# Voltage across a conductivity-modulated drift region

## 1. The model and its conventions

A silicon insulated-gate bipolar transistor of the 1700 V class is treated in one dimension and in steady state. Its drift region has a uniform donor density $N_B$ and no buffer layer. The coordinate $x$ starts at the junction with the p-type collector and reaches $x=W$ at the junction with the p-base on the emitter side. The current density $J$ counts as positive along $+x$, from collector to emitter. A prime means $d/dx$, and $q>0$ is the elementary charge.

The premises are:

- high-level injection with neutrality, so that $n=p$ and $n'=p'$ for $0\le x\le W-\delta$;
- constant mobilities $\mu_n$ and $\mu_p$, with $b=\mu_n/\mu_p>1$;
- the Einstein relations $D_n=\mu_n kT/q$ and $D_p=\mu_p kT/q$ of non-degenerate carriers;
- the ambipolar equation $p''=p/L^2$ with constant diffusion length $L$, and the boundary values $p(0)=P_0$ and $p(W)=0$.

The last premise gives the profile

$$p(x)=P_0\,\frac{\sinh[(W-x)/L]}{\sinh(W/L)}.$$

The wanted voltage is the potential difference

$$V=\varphi(0)-\varphi(W-\delta)=\int_0^{W-\delta}E\,dx .$$

**Pause and predict.** Why does the integral stop short of $x=W$?

The field contains a term proportional to $1/p$, and $p$ falls linearly to zero at $x=W$. The integral up to $W$ would diverge logarithmically. The model cuts it off where $p=N_B$, which fixes

$$\delta=L\,\operatorname{arsinh}\!\left[\frac{N_B}{P_0}\sinh\frac{W}{L}\right].$$

The temperature is 300 K. All parameters in this table are assumed.

| Assumed parameter | Value |
|---|---|
| $W$ | 300 µm |
| $L$ | 600 µm |
| $N_B$ | 5 × 10¹³ cm$^{-3}$ |
| $P_0$ | 5 × 10¹⁶ cm$^{-3}$ |
| $J$ | 50 A/cm$^2$ |
| $\mu_n$ | 1400 cm$^2$/(V s) |
| $\mu_p$ | 450 cm$^2$/(V s) |

Two checks show what kind of device this is. In the off state, let the full 1700 V drop across the depletion layer of a one-sided abrupt junction. With the static dielectric constant $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K), the layer has the width $\sqrt{2\varepsilon_r\varepsilon_0V_B/(qN_B)}=$ 210 µm. This is less than $W$, so the model device is of the non-punch-through type.

In the on state, the profile at half width is $p(W/2)/P_0=1/[2\cosh(W/2L)]=$ 0.485, where a straight line would give $1/2$. The profile is nearly linear.

## 2. An attempt that is wrong

**The following attempt contains a faulty line, and its final answer is wrong. Look for the fault while you read.**

**(W1)** The electric field drives a drift current $q(\mu_n+\mu_p)pE$.

**(W2)** Electrons and holes both diffuse down the same gradient, with particle fluxes $-D_np'$ and $-D_pp'$. The electrons are faster, so the net diffusion current is

$$J_{\text{diff}}=-q(D_n-D_p)\,p' .$$

**(W3)** Setting the sum of both currents equal to $J$ and solving for the field gives

$$E=\frac{J}{q(\mu_n+\mu_p)p}+\frac{kT}{q}\,\frac{b-1}{b+1}\,\frac{p'}{p}.$$

**(W4)** Integration from $0$ to $W-\delta$ gives

$$V_{\text{wrong}}=\frac{JL\sinh(W/L)}{qP_0(\mu_n+\mu_p)}\ln\frac{\tanh(W/2L)}{\tanh(\delta/2L)}-\frac{kT}{q}\,\frac{b-1}{b+1}\ln\frac{P_0}{N_B}.$$

With the table's parameters this wrong formula yields 0.630 V.

## 3. The symptom

A formula with two terms can be tested by switching one of them off. Set $J=0$ and let $\mu_p\to0$, while the profile $p(x)$ is held fixed.

**Pause and predict.** Which end of the region should then be at the higher potential?

Holes without mobility carry no current. Since the total current is zero, the electron current is zero as well. The electron quasi-Fermi level is therefore flat, and non-degenerate electrons follow the Boltzmann law. Their potential energy is $-q\varphi$, so $n\propto\exp(q\varphi/kT)$. Electrons are dense where the potential is high, and

$$\varphi(0)-\varphi(W-\delta)=+\frac{kT}{q}\ln\frac{P_0}{N_B}.$$

In the table's case this is +0.179 V.

Now apply (W4) to the same situation. Its first term vanishes with $J$, and $(b-1)/(b+1)\to1$. What remains is $-(kT/q)\ln(P_0/N_B)$. The magnitude agrees with the Boltzmann law and the sign is reversed. The fault therefore sits in the diffusion term.

## 4. The faulty line

**Pause and predict.** Which of the lines (W1) to (W4) introduced the sign?

It is (W2). The particle fluxes in it are correct, but the step from flux to current is not. A hole flux is multiplied by $+q$ and an electron flux by $-q$:

$$-D_pp'\;\longrightarrow\;-qD_pp',\qquad -D_np'\;\longrightarrow\;+qD_np'.$$

The sum is

$$J_{\text{diff}}=+q(D_n-D_p)\,p'.$$

Lines (W3) and (W4) handle their input correctly and pass the wrong sign on.

**Pause and predict.** Does diffusion help the current $J$ or oppose it, and what does this do to the field?

Here $p'<0$ and $D_n>D_p$, so $J_{\text{diff}}$ is negative and opposes $J$. The drift current has to supply $J$ and also make up for the diffusion current. The field must be larger than $J/[q(\mu_n+\mu_p)p]$, and the diffusion term must raise $V$. This term is the Dember contribution.

## 5. The mended derivation

**Step 1: the currents.** With $n=p$,

$$J_n=q\mu_npE+qD_np',\qquad J_p=q\mu_ppE-qD_pp'.$$

**Step 2: the field.** Add the two, set $J_n+J_p=J$, insert the Einstein relations and solve:

$$E=\frac{J}{q(\mu_n+\mu_p)p}-\frac{kT}{q}\,\frac{b-1}{b+1}\,\frac{p'}{p}.$$

**Step 3: the resistive part.** Insert the profile and substitute $u=(W-x)/L$:

$$\int_0^{W-\delta}\frac{dx}{p}=\frac{L\sinh(W/L)}{P_0}\int_{\delta/L}^{W/L}\frac{du}{\sinh u}.$$

**Pause and predict.** Which function has the derivative $1/\sinh u$?

It is $\ln\tanh(u/2)$, because

$$\frac{d}{du}\ln\tanh\frac u2=\frac{1}{2\sinh(u/2)\cosh(u/2)}=\frac1{\sinh u}.$$

The resistive part is therefore

$$V_R=\frac{JL\sinh(W/L)}{qP_0(\mu_n+\mu_p)}\ln\frac{\tanh(W/2L)}{\tanh(\delta/2L)}.$$

**Step 4: the Dember part.** The integrand $p'/p$ is the derivative of $\ln p$, so the shape of the profile drops out and the end values remain:

$$V_D=-\frac{kT}{q}\,\frac{b-1}{b+1}\ln\frac{p(W-\delta)}{P_0}=\frac{kT}{q}\,\frac{b-1}{b+1}\ln\frac{P_0}{N_B}.$$

**Result.** The drop across the modulated region is

$$\boxed{V=\frac{JL\sinh(W/L)}{qP_0(\mu_n+\mu_p)}\ln\frac{\tanh(W/2L)}{\tanh(\delta/2L)}+\frac{kT}{q}\,\frac{b-1}{b+1}\ln\frac{P_0}{N_B}}$$

For $J=0$ and $\mu_p\to0$ it reduces to $+(kT/q)\ln(P_0/N_B)$, as the Boltzmann law requires.

## 6. The size of the error

The cut-off lies at $\delta=$ 313 nm from the emitter-side junction. The model then gives:

| Quantity | Value |
|---|---|
| Resistive part $V_R$ | 0.722 V |
| Dember part $V_D$ | 0.0917 V |
| Correct sum $V=V_R+V_D$ | 0.814 V |
| Wrong result $V_R-V_D$ | 0.630 V |
| Shortfall $2V_D$ | 0.183 V |

The slip does more than omit the Dember part: it subtracts what should be added, so the shortfall is twice $V_D$. The wrong result is too low by 22.5 % of the correct voltage.

**Pause and predict.** Double $J$ at fixed $P_0$. What happens to the error in volts and to the error in percent?

The Dember part does not contain $J$, so the error in volts stays the same. The resistive part doubles, and the relative error falls to 11.9 %.

The current density $J$ is varied in the figure, while $P_0=$ 5 × 10¹⁶ cm$^{-3}$, the temperature and the other parameters of the table are held fixed. The correct and the wrong voltage are parallel lines, one above and one below the resistive part, and their separation is 0.183 V at every $J$. At $J=0$ only the Dember part remains, and the wrong line starts at a negative voltage.

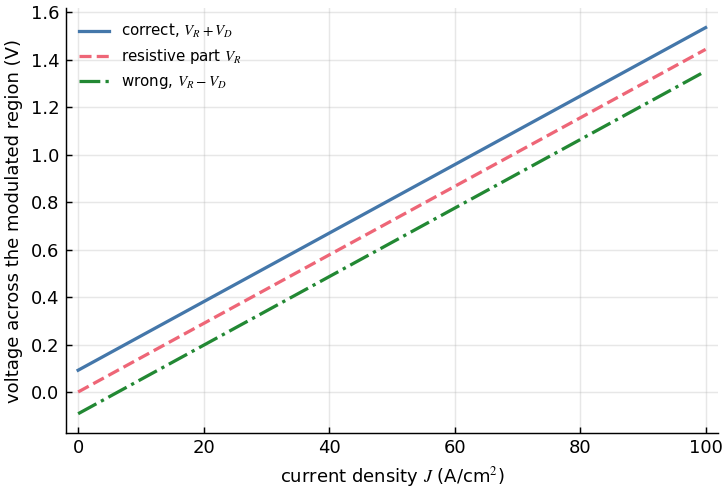

## 7. What the nearly linear profile teaches

Let $W/L\to0$ at fixed $W$, $P_0$ and $N_B$. The profile becomes a straight line, $\delta\to WN_B/P_0$, and both parts acquire the same logarithm:

$$V\to\left[\frac{JW}{qP_0(\mu_n+\mu_p)}+\frac{kT}{q}\,\frac{b-1}{b+1}\right]\ln\frac{P_0}{N_B}.$$

The ratio of the second term to the first is $J_D/J$, where

$$J_D=\frac{q(D_n-D_p)P_0}{W}$$

is the magnitude of the net diffusion current in the linear profile. The relative error of the slip becomes

$$\frac{2V_D}{V}\to\frac{2J_D}{J+J_D}.$$

With $J_D=$ 6.56 A/cm$^2$ this estimate gives 23.2 %, against 22.5 % from the sinh profile.

**Pause and predict.** The logarithm has cancelled. What does this say about the influence of the cut-off?

In the linear limit, a different cut-off changes $V_R$ and $V_D$ by the same factor. The voltage depends on the cut-off, but the relative error does not.

This matters because the premises are strained at $p=N_B$. Neutrality with the donors included would require $n=p+N_B=2p$ there, not $n=p$. Gauss's law adds a second test. It assigns to the calculated field the net charge density $\rho=\varepsilon_r\varepsilon_0E'$, with

$$E'=-\frac{p'}{p}E-\frac{kT}{q}\,\frac{b-1}{b+1}\,\frac1{L^2}.$$

At the cut-off this gives $\rho/q=$ 7.86 × 10¹⁴ cm$^{-3}$, which exceeds $p=N_B$. The solution is not self-consistent at that end.

Now end the integral earlier, where $p=10N_B$. There $\rho/q=$ 7.86 × 10¹² cm$^{-3}$ is less than a tenth of $p$, and the donors would change $n$ by a tenth of $p$. The voltage up to this point is 0.540 V instead of 0.814 V. The relative error of the slip is 22.6 % instead of 22.5 %, a change of less than one hundredth of its value. In this model, the relative size of the sign error is thus far less sensitive to the choice of cut-off than the voltage itself.